# Oxide and hydrogen yield of water trapped at a silicon interface

**Claim.** Let $n$ water molecules per unit area be trapped between two bonded silicon wafers and be fully consumed by

$$\mathrm{Si + 2\,H_2O \rightarrow SiO_2 + 2\,H_2}.$$

Then the buried oxide thickens by

$$d_{\mathrm{ox}}=\frac{n}{2N_{\mathrm{ox}}},$$

and $n$ molecules of H$_2$ per unit area are released. Here $N_{\mathrm{ox}}$ is the number of SiO$_2$ formula units per unit volume of the new oxide.

## 1. Premises and conventions

**Counting**

- $n$ is counted per unit area of the bonded interface. It includes the water from both wafer surfaces. If the surfaces bring $n_1$ and $n_2$, then $n=n_1+n_2$.
- $n$ counts H$_2$O molecules. Surface silanol groups, Si–OH, are not part of $n$; section 7 adds them.
- $N_{\mathrm{ox}}$ counts one Si and two O together as one unit. The oxide thus holds $2N_{\mathrm{ox}}$ oxygen atoms and $3N_{\mathrm{ox}}$ atoms in all per unit volume.
- $N_{\mathrm{Si}}$ is the number of silicon atoms per unit volume of the crystal.

**Chemistry**

- P1. The interface is closed to water: none enters or leaves while the reaction runs.
- P2. The reaction above is the sole reaction of the water, and it runs until no water is left.
- P3. Silicon is in excess: at least $n/2$ atoms per unit area can be reached by the water.
- P4. All hydrogen from the water ends as H$_2$.

**Geometry**

- P5. The new oxide is a flat, pore-free film of uniform density $N_{\mathrm{ox}}$. Its lateral size is fixed by the wafers, so its volume appears as thickness.
- P6. Water, and hence new oxide, is spread evenly over the area. Section 5 drops this premise.

Oxide present before the reaction keeps its thickness. The length $d_{\mathrm{ox}}$ is therefore an increment, to be added to any oxide already there.

## 2. The coefficients follow from atom balance

Write the reaction with unknown coefficients:

$$a\,\mathrm{Si}+b\,\mathrm{H_2O}\rightarrow c\,\mathrm{SiO_2}+e\,\mathrm{H_2}.$$

Each element is conserved:

| Element | Left | Right | Consequence |
|---|---|---|---|
| Si | $a$ | $c$ | $a=c$ |
| O | $b$ | $2c$ | $b=2c$ |
| H | $2b$ | $2e$ | $e=b=2c$ |

All coefficients are fixed by $c$. Setting $c=1$ gives

$$a=1,\qquad b=2,\qquad c=1,\qquad e=2.$$

Another choice of $c$ multiplies all four coefficients by the same factor and leaves their ratios unchanged. The yields below depend on these ratios.

Two ratios carry the result:

- SiO$_2$ formed per H$_2$O consumed: $c/b=1/2$.
- H$_2$ formed per H$_2$O consumed: $e/b=1$.

The first is $1/2$ because one formula unit of oxide needs two oxygen atoms and each water molecule brings one. The second is 1 because a water molecule brings two hydrogen atoms, which is the content of one H$_2$.

## 3. From coefficients to areal yields

Let $\xi$ be the extent of reaction per unit area: the number of times the reaction, as written with $c=1$, has taken place on unit area. The areal numbers are then

$$
\begin{aligned}
n_{\mathrm{H_2O}}&=n-2\xi,\\
n_{\mathrm{SiO_2}}&=\xi,\\
n_{\mathrm{H_2}}&=2\xi,\\
n_{\mathrm{Si,\,consumed}}&=\xi .
\end{aligned}
$$

Here $n_{\mathrm{SiO_2}}$ counts new oxide, and $n_{\mathrm{H_2}}$ counts all hydrogen released so far, wherever it has gone.

By P2 the reaction ends when the water is gone:

$$n-2\xi_{\mathrm{end}}=0\quad\Rightarrow\quad \xi_{\mathrm{end}}=\frac n2 .$$

P3 guarantees that silicon does not run out first. Inserting $\xi_{\mathrm{end}}$,

$$
n_{\mathrm{SiO_2}}=\frac n2,\qquad
n_{\mathrm{H_2}}=n,\qquad
n_{\mathrm{Si,\,consumed}}=\frac n2 .
$$

The hydrogen part of the claim is proved.

**The rate law drops out.** Let $w(t)$ be the water left per unit area at time $t$, and $r(t)=d\xi/dt$ the reaction rate per unit area. Two molecules of water vanish per reaction event, so

$$\frac{dw}{dt}=-2r .$$

Integrate from $w(0)=n$ to $w(\infty)=0$:

$$\xi_{\mathrm{end}}=\int_0^\infty r\,dt=-\frac12\int_0^\infty\frac{dw}{dt}\,dt=\frac{w(0)-w(\infty)}{2}=\frac n2 .$$

No form of $r$ was used. Two examples show the cancellation of the rate constant $k$.

*First order*, $r=kw$. Then $w=n\,e^{-2kt}$ and

$$\int_0^\infty k\,n\,e^{-2kt}\,dt=\frac n2 .$$

*Second order*, $r=kw^2$, with $k$ in the matching unit. Then $w=n/(1+2knt)$ and

$$\int_0^\infty \frac{k\,n^2}{(1+2knt)^2}\,dt=\frac n2 .$$

The rate law sets when the oxide forms. The end amount is set by the water.

Both curves climb towards the same end value $\xi/n=1/2$, the second-order one more slowly. Plotted is the extent of reaction per initial water molecule for the two example rate laws, with the same $n$ and the same initial rate $r(0)$. The scaled time $r(0)\,t/n$ equals $kt$ for first order and $knt$ for second order.

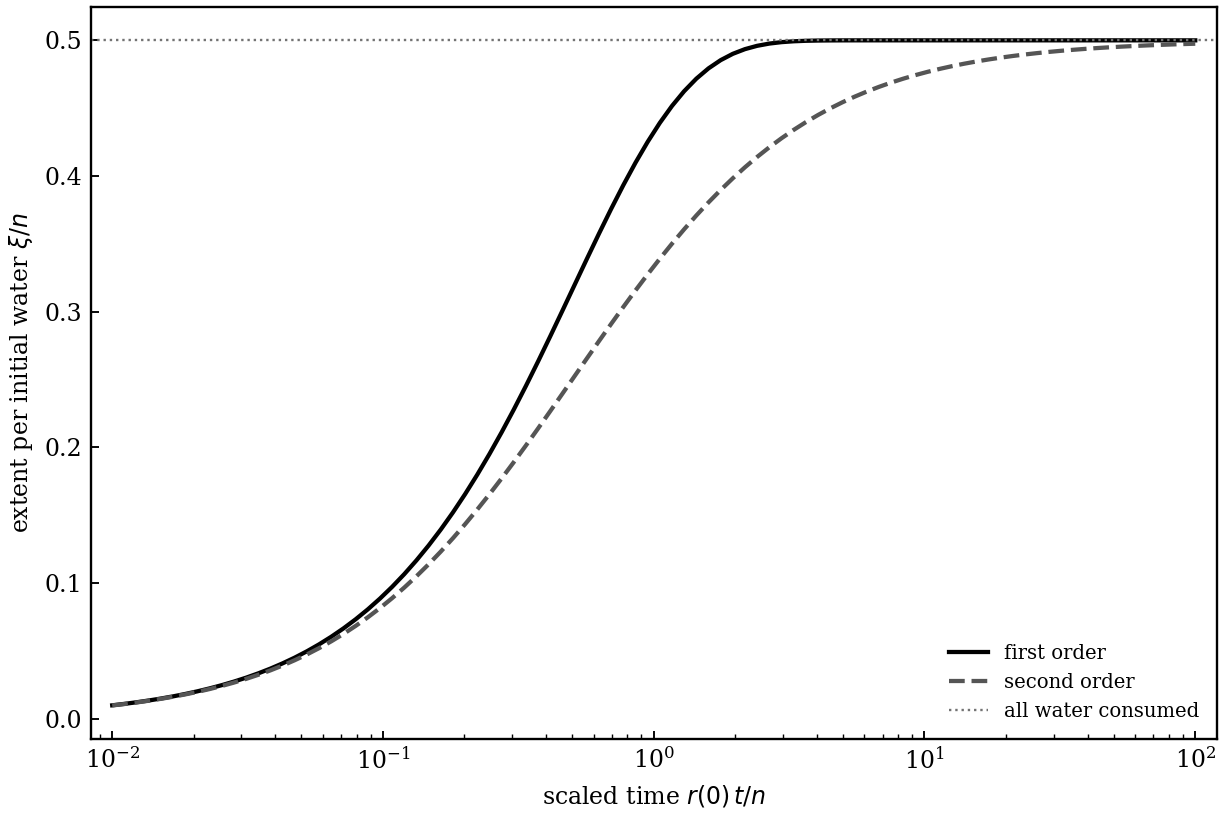

## 4. From areal yield to oxide thickness

Take an area $A$. The new oxide contains $An/2$ formula units. At density $N_{\mathrm{ox}}$ it fills the volume

$$V_{\mathrm{ox}}=\frac{An/2}{N_{\mathrm{ox}}} .$$

By P5 this volume is a flat film of area $A$, so

$$\boxed{\,d_{\mathrm{ox}}=\frac{V_{\mathrm{ox}}}{A}=\frac{n}{2N_{\mathrm{ox}}}\,}$$

The unit is that of an areal density divided by a volume density, which is a length.

**Second route: count oxygen.** By P2 every oxygen atom of the water ends in the new oxide. The water supplies $n$ oxygen atoms per unit area. A film of thickness $d_{\mathrm{ox}}$ holds $2N_{\mathrm{ox}}d_{\mathrm{ox}}$ of them. Hence

$$2N_{\mathrm{ox}}\,d_{\mathrm{ox}}=n ,$$

which is the boxed result again.

**Third route: count mass.** Let $m_{\mathrm X}$ be the mass of one atom or molecule X. Per unit area, the mass of the new oxide equals the mass consumed minus the mass of hydrogen released:

$$N_{\mathrm{ox}}m_{\mathrm{SiO_2}}\,d_{\mathrm{ox}}=n\,m_{\mathrm{H_2O}}+\frac n2\,m_{\mathrm{Si}}-n\,m_{\mathrm{H_2}} .$$

With $m_{\mathrm{H_2O}}-m_{\mathrm{H_2}}=m_{\mathrm O}$, the right side becomes

$$\frac n2\left(m_{\mathrm{Si}}+2m_{\mathrm O}\right)=\frac n2\,m_{\mathrm{SiO_2}},$$

and dividing by $N_{\mathrm{ox}}m_{\mathrm{SiO_2}}$ returns $d_{\mathrm{ox}}=n/(2N_{\mathrm{ox}})$.

**Both wafers may oxidise.** Let a fraction $\varphi$ of the reaction events consume silicon from the first wafer and $1-\varphi$ from the second. The two new films have thicknesses

$$\varphi\,\frac{n}{2N_{\mathrm{ox}}}\qquad\text{and}\qquad(1-\varphi)\,\frac{n}{2N_{\mathrm{ox}}} .$$

Their sum does not contain $\varphi$. The boxed thickness is the total over both sides.

## 5. Uneven water

Drop P6. Let the initial water density $n(x,y)$ vary over a closed area $A$, and let water move sideways within $A$ before it reacts. The extent summed over the area is half the number of water molecules:

$$\int_A \xi_{\mathrm{end}}\,dA=\frac12\int_A n\,dA .$$

The local oxide thickness is $\xi_{\mathrm{end}}(x,y)/N_{\mathrm{ox}}$. Dividing by $A$ gives the means

$$\langle d_{\mathrm{ox}}\rangle=\frac{\langle n\rangle}{2N_{\mathrm{ox}}},\qquad \langle n_{\mathrm{H_2}}\rangle=\langle n\rangle .$$

The result thus holds for area averages under lateral transport. It holds point by point if each column of the interface consumes the water it started with.

## 6. Silicon consumed and change of wafer spacing

**Silicon.** The $n/2$ atoms consumed per unit area occupied the crystal thickness

$$d_{\mathrm{Si}}=\frac{n}{2N_{\mathrm{Si}}},\qquad \frac{d_{\mathrm{Si}}}{d_{\mathrm{ox}}}=\frac{N_{\mathrm{ox}}}{N_{\mathrm{Si}}} .$$

The oxide increment $d_{\mathrm{ox}}$ therefore replaces silicon of thickness $d_{\mathrm{Si}}$. The net growth of solid is the difference

$$d_{\mathrm{ox}}-d_{\mathrm{Si}}=\frac n2\left(\frac1{N_{\mathrm{ox}}}-\frac1{N_{\mathrm{Si}}}\right).$$

**Spacing.** Mark one plane in the unreacted crystal of each wafer, and let $D$ be the distance between the planes. Add three premises for this step:

- before the reaction, the water fills the gap as a film of molecular density $N_{\mathrm w}$, with thickness $d_{\mathrm w}=n/N_{\mathrm w}$;
- after the reaction, the solids touch over the whole area;
- the hydrogen has left the gap.

Between the planes, water $d_{\mathrm w}$ and silicon $d_{\mathrm{Si}}$ are replaced by oxide $d_{\mathrm{ox}}$. All other layers are unchanged. Hence

$$\Delta D=d_{\mathrm{ox}}-d_{\mathrm{Si}}-d_{\mathrm w}
=n\left(\frac1{2N_{\mathrm{ox}}}-\frac1{2N_{\mathrm{Si}}}-\frac1{N_{\mathrm w}}\right).$$

The sign does not depend on $n$. The wafers move together, $\Delta D<0$, when

$$\frac{2}{N_{\mathrm w}}>\frac1{N_{\mathrm{ox}}}-\frac1{N_{\mathrm{Si}}} .$$

In words: two water molecules take up more volume than the solid gains when one silicon atom becomes one unit of SiO$_2$. An oxide increment can thus go together with a smaller wafer spacing.

## 7. Incomplete reaction and silanol groups

**Incomplete reaction.** Relax P2: a fraction $f$ of the water reacts, and the rest stays unreacted. Then $2\xi=fn$, and

$$d_{\mathrm{ox}}=\frac{fn}{2N_{\mathrm{ox}}},\qquad n_{\mathrm{H_2}}=fn .$$

Eliminating $fn$ gives a relation free of the conversion:

$$n_{\mathrm{H_2}}=2N_{\mathrm{ox}}\,d_{\mathrm{ox}} .$$

A known oxide increment therefore fixes the hydrogen released, even if neither $n$ nor $f$ is known.

**Silanol groups.** Let the two surfaces together carry $s$ silanol groups per unit area, and let all of them condense in pairs:

$$\mathrm{Si{-}OH+HO{-}Si\rightarrow Si{-}O{-}Si+H_2O} .$$

Let this reaction have extent $\xi_1$ and the oxidation of silicon extent $\xi_2$, both per unit area. When silanol and water are used up,

$$s-2\xi_1=0,\qquad n+\xi_1-2\xi_2=0 .$$

The solution is

$$\xi_1=\frac s2,\qquad \xi_2=\frac12\left(n+\frac s2\right).$$

The condensation acts as an extra water source of $s/2$ molecules per unit area. In both yields $n$ is replaced by $n+s/2$:

$$d_{\mathrm{ox}}=\frac{n+s/2}{2N_{\mathrm{ox}}},\qquad n_{\mathrm{H_2}}=n+\frac s2 .$$

Here $d_{\mathrm{ox}}$ counts oxide made from crystal silicon. The bridges Si–O–Si formed by condensation belong to the surfaces that were there before. The hydrogen count agrees: water and silanol bring $2n+s$ hydrogen atoms, enough for $n+s/2$ molecules of H$_2$.

## 8. Hydrogen as a gas layer

The areal number $n_{\mathrm{H_2}}=n$ can be expressed as a height. Collect the hydrogen from area $A$ as an ideal gas at temperature $T$ and pressure $p$, in a column of the same area $A$ and height $h$. The ideal gas law reads

$$p\,A\,h=n\,A\,k_{\mathrm B}T\quad\Rightarrow\quad h=\frac{n\,k_{\mathrm B}T}{p} .$$

Dividing by the oxide increment removes $n$:

$$\frac{h}{d_{\mathrm{ox}}}=\frac{2N_{\mathrm{ox}}k_{\mathrm B}T}{p} .$$

The height $h$ describes gas collected at the stated $p$ and $T$. It is not the height of the bonded gap.

If the hydrogen leaves the bonded pair, the pair loses the mass $n\,m_{\mathrm{H_2}}$ per unit area. The oxygen stays behind in the oxide.

## 9. Illustration: five monolayers after a wet clean and spin dry

**Model.** After a wet clean and spin dry, 5 monolayers of water are trapped when the wafers are joined. The count covers both surfaces together. Silanol groups are left out, $s=0$, and the water reacts fully.

| Quantity | Value | Status |
|---|---|---|
| Water per monolayer, $\sigma$ | 10¹⁵ cm$^{-2}$ | assumed |
| Oxide formula units, $N_{\mathrm{ox}}$ | 2.2 × 10²² cm$^{-3}$ | assumed |
| Silicon atoms, $N_{\mathrm{Si}}$ | 5 × 10²² cm$^{-3}$ | assumed |
| Water molecules in the film, $N_{\mathrm w}$ | 3.3 × 10²² cm$^{-3}$ | assumed |
| Mass of one H atom | 1.008 amu | given |
| Gas temperature, $T$ | 300 K | given |
| Gas pressure, $p$ | 10⁵ Pa | given |

The results below belong to this model.

**Step 1: water.** The areal density is the number of monolayers times $\sigma$:

$n$ = 5 × 10¹⁵ cm$^{-2}$ = 5.00 × 10¹⁵ cm$^{-2}$.

**Step 2: extent.** Half of this number is the count of new SiO$_2$ units and of silicon atoms consumed:

$n/2$ = 2.50 × 10¹⁵ cm$^{-2}$.

**Step 3: oxide.** Division by $N_{\mathrm{ox}}$ gives

$d_{\mathrm{ox}}$ = 1.14 nm,

or 0.227 nm per monolayer of water.

**Step 4: hydrogen.** One H$_2$ is released per H$_2$O:

$n_{\mathrm{H_2}}$ = 5.00 × 10¹⁵ cm$^{-2}$.

As an ideal gas at the stated $T$ and $p$, it forms a layer of height $h$ = 2070 nm over the same area. If it leaves the bonded pair, the mass loss is 1.67 × 10⁻⁷ kg m$^{-2}$.

**Step 5: silicon and spacing.** The silicon consumed is $d_{\mathrm{Si}}$ = 0.500 nm thick, and the initial water film is $d_{\mathrm w}$ = 1.52 nm thick. Under the premises of section 6 the wafer spacing shrinks by

$-\Delta D=d_{\mathrm w}+d_{\mathrm{Si}}-d_{\mathrm{ox}}$ = 0.879 nm.

**Result.** In this model, 5 monolayers of trapped water add 1.14 nm of buried oxide and release 5.00 × 10¹⁵ H$_2$ molecules per cm$^2$.